PLANARISATION TIME OF SLOPED OXIDE FEATURES

Question

A model oxide surface carries long parallel ridges of triangular cross-section, one over each narrow line beneath. The ridges have height h₀ = 600 nm, base width w = 400 nm and pitch L = 1000 nm. The assumed removal rate of a flat, unpatterned oxide film at the same nominal pressure and speed is K = 4 nm/s. Until the ridges are gone, the pad removes raised oxide and nothing below the base plane.

(a) Show in two independent ways that the planarisation time t_p obeys

K t_p = ∫₀^h₀ ρ(z) dz,

and that a density varying linearly with height gives

t_p = (h₀/K)(ρ_top + ρ_base)/2.

(b) Find t_p for the triangular ridges, and the step height left after 10 s.

Conventions

Height z is measured upward from the base plane, the flat oxide surface between the ridges, so z = 0 at the base and z = h₀ at the original tips. The surface height above a point (x, y) of the base plane is a single-valued function η(x, y), with 0 ≤ η ≤ h₀.

The density ρ(z) is the fraction of the total horizontal area that is occupied by oxide in the plane at height z. Its end values are ρ_top = ρ(h₀) and ρ_base = ρ(0), each taken as the limit from inside the interval 0 < z < h₀. The density is positive for 0 < z < h₀. Since η is single-valued, ρ does not increase with z.

The nominal pressure P₀ is the total vertical load divided by the total horizontal area A, which covers a whole number of pitches. Preston's law is used in the form

vertical removal rate = k v × (vertical load per unit horizontal area),

with a constant coefficient k and a constant relative speed v. A flat film carries the pressure P₀ everywhere, so K = k v P₀.

The planarisation time t_p is the time at which the last raised oxide disappears.

DERIVATION 1: EQUATION OF MOTION FOR THE POLISHED TOP

Step 1. Load on the tops.
Let the pad stay flat, so that at time t all material above a plane z = H(t) has been removed. The remaining features then have flat tops at height H, and these tops cover the area ρ(H) A. They carry the whole load at a uniform pressure P_up:

P_up ρ(H) A = P₀ A, hence P_up = P₀/ρ(H).

Step 2. Rate of descent.
Preston's law applied to the tops gives

dH/dt = −k v P_up = −K/ρ(H).   (1)

The minus sign states that the step height falls.

Step 3. Integration.
Define the integral of the density from the current top up to the original tip:

G(H) = ∫_H^h₀ ρ(z) dz.

Its derivative is dG/dH = −ρ(H). With equation (1), the chain rule gives

dG/dt = −ρ(H) dH/dt = K.

At t = 0 the top is at H = h₀, where G = 0. Therefore

G(H(t)) = K t.   (2)

Planarisation is complete at H = 0, which gives

K t_p = ∫₀^h₀ ρ(z) dz.   (3)

Step 4. The sharp tip.
If ρ_top = 0, the rate in equation (1) grows without bound as H approaches h₀. Equation (2) still holds: G(H(t)) is continuous at t = 0, starts from zero and has the derivative K at every later time before t_p. The infinite initial rate therefore leaves a finite planarisation time.

Step 5. Linear density.
Write

ρ(z) = ρ_base + (ρ_top − ρ_base) z/h₀.

Then

∫₀^h₀ ρ dz = ρ_base h₀ + (ρ_top − ρ_base) h₀/2 = h₀ (ρ_top + ρ_base)/2,

and equation (3) becomes

t_p = (h₀/K)(ρ_top + ρ_base)/2.   (4)

Step 6. Triangular ridges.
At height z a ridge has the width w(1 − z/h₀). Division by the pitch gives

ρ(z) = ρ_base (1 − z/h₀), with ρ_base = w/L and ρ_top = 0.

Equation (4) reduces to

t_p = (h₀/K) ρ_base/2 = h₀ w/(2KL).   (5)

The same density in equation (2) gives the step height at earlier times:

(ρ_base/2)(h₀ − H)²/h₀ = K t.

Since H ≤ h₀, the root to take is

H(t) = h₀ [1 − √(t/t_p)], for 0 ≤ t ≤ t_p.   (6)

Half of the height is gone at t = t_p/4. The rate of descent is h₀/(2√(t t_p)), which decreases with time and reaches (h₀/2)/t_p = K/ρ_base at the end.

DERIVATION 2: GLOBAL LOAD BALANCE AND MEAN HEIGHT

This route follows the removed volume. It needs neither the height of the tops at intermediate times nor the way in which the load is shared among them.

Step 1. Volume removed per unit time.
Let p(x, y, t) be the vertical load per unit horizontal area at a point of the surface. It may vary from place to place and is zero where the pad makes no contact. The local vertical removal rate is k v p, so the volume removed per unit time is

dV/dt = ∫ k v p dA = k v ∫ p dA.

The integral of p over the surface is the total load P₀A, whatever the form of p. Hence

dV/dt = k v P₀ A = K A.   (7)

After a time t ≤ t_p the removed volume per unit area is V/A = K t.

Step 2. Volume available.
Up to t_p all removed oxide comes from above the base plane, and at t_p none is left there. The volume removed by then equals the initial raised volume. Per unit area this is the mean surface height ⟨η⟩, so

K t_p = ⟨η⟩ = (1/A) ∫ η(x, y) dA.   (8)

Step 3. Mean height from the distribution of heights.
The fraction of the area whose surface lies above the level z is ρ(z). For a differentiable density, the surface is therefore distributed over heights as follows:

• a fraction 1 − ρ_base lies at height 0;
• a fraction −ρ′(z) dz lies between z and z + dz, for 0 < z < h₀;
• a fraction ρ_top lies at height h₀.

These fractions add up to 1. The mean height is

⟨η⟩ = h₀ ρ_top + ∫₀^h₀ z [−ρ′(z)] dz.

Integration by parts turns the last term into −h₀ ρ_top + ∫₀^h₀ ρ dz. The terms in h₀ ρ_top cancel, leaving

⟨η⟩ = ∫₀^h₀ ρ(z) dz.

With equation (8) this is the general result, equation (3).

Step 4. Linear density.
Here −ρ′ = (ρ_base − ρ_top)/h₀ is constant: the sloped part of the surface is spread evenly over all heights and has the mean height h₀/2. Thus

⟨η⟩ = h₀ ρ_top + (ρ_base − ρ_top) h₀/2 = h₀ (ρ_top + ρ_base)/2,

and division by K gives equation (4).

Step 5. Triangular ridges from their profile.
With x measured from the ridge axis, the profile is η = h₀(1 − 2|x|/w) for |x| ≤ w/2, and zero elsewhere in the pitch. Its mean is

⟨η⟩ = (h₀/L) × 2 ∫₀^(w/2) (1 − 2x/w) dx = (h₀/L)(w/2).

Equation (8) then gives t_p = h₀ w/(2KL), in agreement with equation (5).

CROSS-CHECK AT INTERMEDIATE TIMES

The height found in Derivation 1 must also satisfy the volume law of Derivation 2. Cut flat at height H, a triangular ridge has a top of width w(1 − H/h₀). The remaining cross-section consists of a rectangle below this top and two sloped flanks:

H w(1 − H/h₀) + (w/2)H²/h₀ = wH (h₀ − H/2)/h₀.

Divide by L and insert H = h₀(1 − s), where s = √(t/t_p). The remaining volume per unit area is

ρ_base h₀ (1 − s)(1 + s)/2 = (ρ_base h₀/2)(1 − t/t_p) = ⟨η⟩ − K t.

This is the initial raised volume less the amount removed, as equation (7) requires.

NUMERICAL ANSWER

Base density: ρ_base = w/L = 0.40.

Raised volume per unit area: ⟨η⟩ = h₀ρ_base/2 = 120 nm.

Planarisation time: t_p = ⟨η⟩/K = 30 s.

Step height left after 10 s, from equation (6): H = 254 nm.

Time at which half of the height is gone: t_p/4 = 7.50 s.

Rate of descent just before the ridges disappear: K/ρ_base = 10 nm/s.

These values belong to the model, since they rest on the assumed K.

Two wrong answers can be traced to the use of a single density. Inserting ρ_base at all heights gives t = h₀ρ_base/K = 60 s, the time for vertical-walled ridges of the same base width and twice the correct value. Inserting ρ_top at all heights gives zero time, although the raised volume is finite.

How long does it take to lower the tops by a given height h₀ − H? The plot shows this time for the triangular ridges and for vertical-walled ridges of the same base width, both with h₀ = 600 nm, ρ_base = 0.40 and K = 4 nm/s. The triangular ridges lose their tips quickly and then slow down, while the vertical-walled ones descend at a constant rate, so the curves end at 30 s and 60 s.

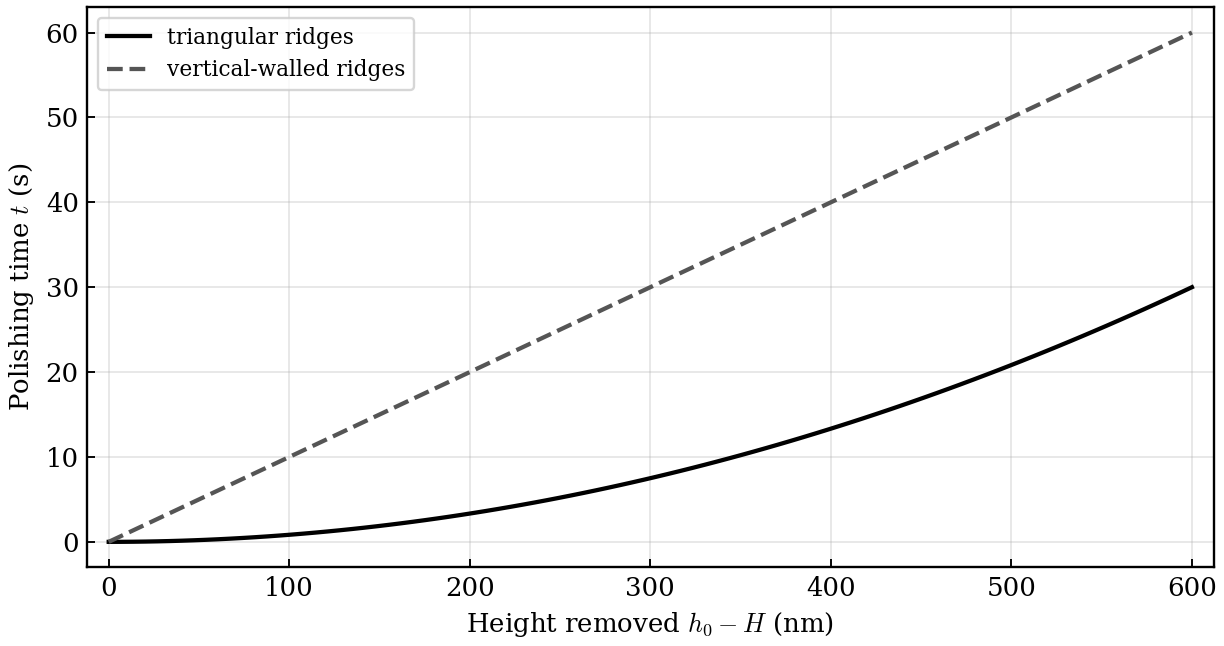

WHAT EACH ROUTE ASSUMES

Both routes assume:

• Preston's law with constant k and v, and a constant nominal pressure P₀, so that K is constant;
• a load of P₀A on the area considered, carried entirely by raised oxide until t_p;
• no removal below the base plane before t_p.

Derivation 1 also assumes:

• a flat pad, so that the polished tops share one height H(t);
• a uniform pressure over these tops, equal to P₀/ρ(H).

In return it gives the step height at every moment up to t_p.

Derivation 2 also assumes:

• a single-valued surface height, so that ρ(z) gives the distribution of surface heights;
• a differentiable density, for the integration by parts in Step 3.

It does not assume a uniform pressure or a common height of the tops. In return it gives the removed volume and the final time, but not the shape of the surface in between.